\section{Activation energy of elimination through an adduct pre-equilibrium}

Triethylgallium (TEGa) and ammonia combine reversibly to an adduct, which eliminates ethane irreversibly:
\begin{equation}
\mathrm{Et_3Ga}+\mathrm{NH_3}\;\rightleftharpoons\;\mathrm{Et_3Ga{:}NH_3}\;\longrightarrow\;\mathrm{Et_2GaNH_2}+\mathrm{C_2H_6}.
\label{eq:scheme}
\end{equation}
The premises are these. The gas is ideal, the adduct is thermalised, so that its rate constants depend on temperature alone, and no other reaction consumes the gallium species. Ammonia is in excess, so its partial pressure $p$ is constant during the reaction. The equilibrium constant of association is
\begin{equation}
K=\frac{p_{\mathrm{adduct}}}{p_{\mathrm{TEGa}}\,p},
\end{equation}
an inverse pressure. The association enthalpy $\Delta H$ and the standard association entropy $\Delta S^\circ$, referred to the standard pressure $p^\circ$, are constants. Association is exothermic, and $D=-\Delta H>0$ denotes the binding enthalpy. Elimination follows $k_e=A\,e^{-E_e/RT}$ with constant $A$ and $E_e>0$. All energies are molar.

\subsection*{Problem 1. From three rate constants to one}

Let $a$ be the pseudo-first-order rate constant of association, proportional to the ammonia concentration, and $d$ that of dissociation. Find the decay constant of the total gallium pool, free TEGa plus adduct, for slow elimination, together with its first correction.

\paragraph{Solution.} With concentrations $G$ of free TEGa and $X$ of adduct,
\begin{equation}
\dot G=-aG+dX,\qquad \dot X=aG-(d+k_e)X .
\end{equation}
Inserting $G,X\propto e^{-\lambda t}$ gives a pair of homogeneous linear equations, which has a nonzero solution if
\begin{equation}
\lambda^2-(a+d+k_e)\lambda+a k_e=0 .
\label{eq:char}
\end{equation}
The discriminant equals $(a+d-k_e)^2+4dk_e$ and is positive, so both roots are real. Their product $ak_e$ and their sum are positive, so both modes decay. At $k_e\to0$ one root tends to $a+d$, the relaxation rate of the association equilibrium, and the other tends to zero. For the slow root write $\lambda=c_1k_e+c_2k_e^2+\dots$ and collect powers of $k_e$ in \eqref{eq:char}:
\begin{equation}
-(a+d)c_1+a=0,\qquad c_1^2-c_1-(a+d)c_2=0 .
\end{equation}
At equilibrium without elimination $aG=dX$, hence $a/d=X/G=Kp$. The first equation therefore gives the equilibrium fraction of gallium held in the adduct,
\begin{equation}
c_1=\frac{a}{a+d}=\frac{Kp}{1+Kp}\equiv\theta ,
\label{eq:theta}
\end{equation}
and the second gives $c_2=-\theta(1-\theta)/(a+d)$. Thus
\begin{equation}
\lambda=k_e\theta\left[1-\frac{k_e(1-\theta)}{a+d}+\dots\right].
\label{eq:slow}
\end{equation}
Once the fast mode has decayed, $G$ and $X$ fall with the same constant $\lambda$, and so does their sum. To leading order in $k_e/(a+d)$ the observed rate constant is
\begin{equation}
k_{\mathrm{obs}}=k_e\theta=\frac{k_eKp}{1+Kp}.
\label{eq:kobs}
\end{equation}

\subsection*{Problem 2. Temperature and pressure response of the adduct fraction}

Express the derivatives of $\theta$ with respect to $\beta=1/(RT)$ at fixed $p$, and with respect to $\ln p$ at fixed $T$, through $\theta$ itself.

\paragraph{Solution.} From $-RT\ln(Kp^\circ)=\Delta H-T\Delta S^\circ$ it follows that
\begin{equation}
\ln(Kp)=\ln\frac{p}{p^\circ}+\frac{\Delta S^\circ}{R}+\beta D .
\label{eq:lnKp}
\end{equation}
Since $\theta=Kp/(1+Kp)$,
\begin{equation}
\frac{d\theta}{d\ln(Kp)}=\frac{Kp}{(1+Kp)^2}=\theta(1-\theta).
\end{equation}
The chain rule with \eqref{eq:lnKp} gives
\begin{equation}
\left(\frac{\partial\theta}{\partial\beta}\right)_p=D\,\theta(1-\theta),\qquad
\left(\frac{\partial\theta}{\partial\ln p}\right)_T=\theta(1-\theta).
\label{eq:dtheta}
\end{equation}
Both are positive: cooling and a higher ammonia pressure each populate the adduct.

\subsection*{Problem 3. The apparent activation energy}

The apparent activation energy at fixed ammonia pressure is defined by
\begin{equation}
E_{\mathrm{app}}=-\left(\frac{\partial\ln k_{\mathrm{obs}}}{\partial\beta}\right)_p
=RT^2\left(\frac{\partial\ln k_{\mathrm{obs}}}{\partial T}\right)_p .
\label{eq:def}
\end{equation}
Derive it from \eqref{eq:kobs}, and relate it to the reaction order in ammonia.

\paragraph{Solution.} Take the logarithm, $\ln k_{\mathrm{obs}}=\ln A-\beta E_e+\ln\theta$. By \eqref{eq:dtheta}, $\partial\ln\theta/\partial\beta=D(1-\theta)$. Hence
\begin{equation}
E_{\mathrm{app}}=E_e-(1-\theta)D=E_e+(1-\theta)\,\Delta H .
\label{eq:main}
\end{equation}
Two limits follow. For $\theta\to1$ nearly all gallium sits in the adduct, and $E_{\mathrm{app}}\to E_e$. For $\theta\to0$ the rate constant becomes $k_eKp$, and $E_{\mathrm{app}}\to E_e-D$, the elimination energy counted from the separated reactants.

The reaction order in ammonia is
\begin{equation}
n=\left(\frac{\partial\ln k_{\mathrm{obs}}}{\partial\ln p}\right)_T=1-\theta ,
\label{eq:order}
\end{equation}
so that $E_{\mathrm{app}}=E_e+n\,\Delta H$. The association enthalpy enters with the weight with which the ammonia pressure enters the rate.

\subsection*{Problem 4. Fixed concentration instead of fixed pressure}

In a closed vessel of constant volume the ammonia concentration $c$ is fixed while the temperature is varied between runs. Find the apparent activation energy under this condition.

\paragraph{Solution.} Now $p=cRT=c/\beta$, and \eqref{eq:lnKp} becomes
\begin{equation}
\ln(Kp)=\ln\frac{c}{\beta p^\circ}+\frac{\Delta S^\circ}{R}+\beta D,\qquad
\left(\frac{\partial\ln(Kp)}{\partial\beta}\right)_c=D-RT .
\end{equation}
Since $\partial\ln\theta/\partial\ln(Kp)=1-\theta$,
\begin{equation}
E_{\mathrm{app}}^{(c)}=E_e+(1-\theta)(\Delta H+RT).
\label{eq:conc}
\end{equation}
Association removes one mole of gas, so $\Delta H+RT$ is the association energy $\Delta U$. At the same $T$ and $\theta$ the two definitions differ by $(1-\theta)RT$. The condition held during the temperature variation therefore belongs to the statement of an apparent activation energy. Fixed $p$ is used below.

\subsection*{Problem 5. Sign change and rate maximum}

When is $E_{\mathrm{app}}$ negative? Show that $k_{\mathrm{obs}}$ has at most one maximum as a function of temperature, locate it, and find how its height depends on ammonia pressure.

\paragraph{Solution.} Equation \eqref{eq:main} is negative precisely if
\begin{equation}
(1-\theta)D>E_e .
\label{eq:neg}
\end{equation}
For $E_e\ge D$ this cannot be met, because $1-\theta<1$. For $E_e<D$ it means $\theta<\theta_*$ with
\begin{equation}
\theta_*=1-\frac{E_e}{D}.
\label{eq:thstar}
\end{equation}
A binding enthalpy above $E_e$ is thus necessary, and the adduct fraction must in addition lie below $\theta_*$.

From \eqref{eq:main} and \eqref{eq:dtheta},
\begin{equation}
\left(\frac{\partial E_{\mathrm{app}}}{\partial\beta}\right)_p=D^2\theta(1-\theta)>0 .
\label{eq:curv}
\end{equation}
So $E_{\mathrm{app}}$ falls steadily as the temperature rises and has at most one zero. There $\ln k_{\mathrm{obs}}$ passes from rising to falling, which makes the zero a maximum of the rate constant. At the zero $Kp=\theta_*/(1-\theta_*)=(D-E_e)/E_e$, and \eqref{eq:lnKp} gives
\begin{equation}
T_*=\frac{D}{R\ln\dfrac{D-E_e}{E_e}-R\ln\dfrac{p}{p^\circ}-\Delta S^\circ}.
\label{eq:Tstar}
\end{equation}
The maximum exists if $E_e<D$ and the denominator is positive. Its height is
\begin{equation}
k_{\max}=A\,e^{-E_e/RT_*}\left(1-\frac{E_e}{D}\right).
\end{equation}
By \eqref{eq:Tstar}, $1/(RT_*)$ contains the pressure as $-(\ln p)/D$. A higher pressure therefore raises $T_*$, and
\begin{equation}
k_{\max}\propto p^{\,E_e/D}.
\label{eq:kmax}
\end{equation}
The exponent equals the reaction order $1-\theta_*$ at the maximum, in agreement with \eqref{eq:order}.

\subsection*{Problem 6. Testing the premises for TEGa in excess ammonia}

A reactor at a total pressure of 10 kPa contains ammonia at a mole fraction of 0.2 and TEGa at 2 Pa. Take $p^\circ=$ 100 kPa. The model uses the following assumed parameters: a binding enthalpy $D$ of 75 kJ/mol, an entropy loss $-\Delta S^\circ$ of 140 J/(mol K), a prefactor $A$ of 10¹¹ s$^{-1}$, and a temperature-independent bimolecular association constant $k_a$ of 10⁻¹⁰ cm$^3$/s. Two elimination energies are assumed in turn, a high one of 145 kJ/mol and a low one of 45 kJ/mol. Test the excess of ammonia and the pre-equilibrium at 350, 400, 450, 500 and 600 K.

\paragraph{Solution.} The ammonia pressure is $p=$ 2 kPa. In scheme \eqref{eq:scheme} each TEGa molecule takes up at most one ammonia molecule. At fixed temperature and volume the fraction of ammonia consumed is then at most $x=p_{\mathrm{TEGa}}/p=$ 0.00100, and $\ln p$ changes by at most $-\ln(1-x)$. By \eqref{eq:dtheta} the slope of $\theta$ against $\ln p$ is $\theta(1-\theta)\le1/4$, so the value of \eqref{eq:main} shifts by
\begin{equation}
|\delta E_{\mathrm{app}}|\le-\frac{D}{4}\ln(1-x),
\end{equation}
which is 18.8 J/mol.

For the pre-equilibrium, the ammonia number density is $p/(k_BT)$, so $a=k_ap/(k_BT)$. Because $a+d=a/\theta$, the relative correction in \eqref{eq:slow} has the magnitude
\begin{equation}
\epsilon=\frac{k_e\,\theta(1-\theta)}{a}.
\end{equation}
With a common prefactor, $k_e$ is larger for the low elimination energy, which makes this the more demanding case. The largest $\epsilon$ among the five temperatures is then 0.0041.

A direct test uses the slow root of \eqref{eq:char} without expansion, with $d=a/(Kp)$. Its logarithmic derivative, formed as in \eqref{eq:def} at 450 K for the low elimination energy, is $-5.29$ kJ/mol. Equation \eqref{eq:main} gives $-5.19$ kJ/mol. In this model both premises hold to the accuracy of these numbers.

\subsection*{Problem 7. The apparent activation energy at reduced pressure}

For the model of Problem 6, tabulate $\theta$ and $E_{\mathrm{app}}$ for both elimination energies. Locate the rate maximum where there is one, and find how it moves when the total pressure is raised to 50 kPa at the same mole fraction of ammonia.

\paragraph{Solution.} Equation \eqref{eq:lnKp} gives $Kp$ at each temperature, \eqref{eq:theta} gives $\theta$, and \eqref{eq:main} gives the energies. The last column is $k_{\mathrm{obs}}$ from \eqref{eq:kobs} for the low elimination energy.

\begin{center}
\begin{tabular}{ccccc}
\hline
$T$ & $\theta$ & $E_{\mathrm{app}}$, high $E_e$ & $E_{\mathrm{app}}$, low $E_e$ & $k_{\mathrm{obs}}$, low $E_e$\\
(K) & & (kJ/mol) & (kJ/mol) & (ms$^{-1}$)\\
\hline
350 & 0.993 & $144.5$ & $44.5$ & 19.1\\
400 & 0.858 & $134.4$ & $34.4$ & 114\\
450 & 0.331 & $94.8$ & $-5.2$ & 198\\
500 & 0.0624 & $74.7$ & $-25.3$ & 124\\
600 & 0.00328 & $70.2$ & $-29.8$ & 39.7\\
\hline
\end{tabular}
\end{center}

\emph{High elimination energy.} Here $E_e>D$, so \eqref{eq:neg} cannot be met. The apparent energy stays positive and falls from near $E_e$ towards $E_e-D=$ 70 kJ/mol as the adduct dissociates. A single Arrhenius line drawn through such data would mix the elimination energy with the association enthalpy.

\emph{Low elimination energy.} Here $E_e<D$, and \eqref{eq:thstar} gives $\theta_*=$ 0.40. The adduct fraction passes this value between 400 and 450 K, where $E_{\mathrm{app}}$ changes sign. Equation \eqref{eq:Tstar} places the rate maximum at $T_*=$ 443.4 K. Above it, heating empties the adduct faster than it speeds up the elimination, and $k_{\mathrm{obs}}$ falls.

\emph{Higher pressure.} At a total pressure of 50 kPa the ammonia pressure is larger by the factor 5.0. The maximum moves up to 481.5 K, and by \eqref{eq:kmax} its height grows by the factor 2.63. Reducing the pressure reverses both changes: the range of negative apparent activation energy then begins at a lower temperature, and the greatest attainable rate constant is smaller.

The two curves of $k_{\mathrm{obs}}$ against temperature nearly coincide at the cold end, where almost all gallium is adduct, and separate on heating, the one for the higher pressure reaching a higher maximum at a higher temperature. They are drawn from \eqref{eq:kobs} for total pressures of 10 and 50 kPa, with the ammonia mole fraction fixed at 0.2, the low elimination energy of 45 kJ/mol and the other parameters of Problem 6. The vertical lines mark $T_*$ from \eqref{eq:Tstar}; to the right of each line the apparent activation energy at that pressure is negative.

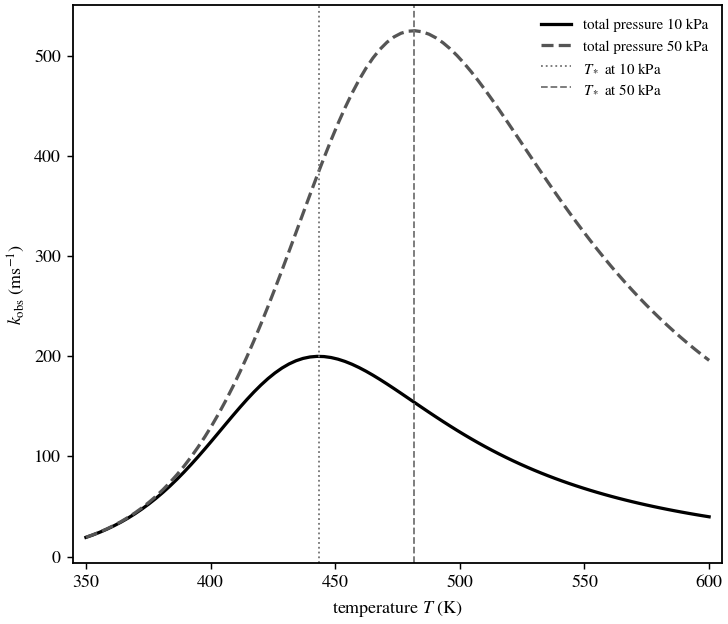

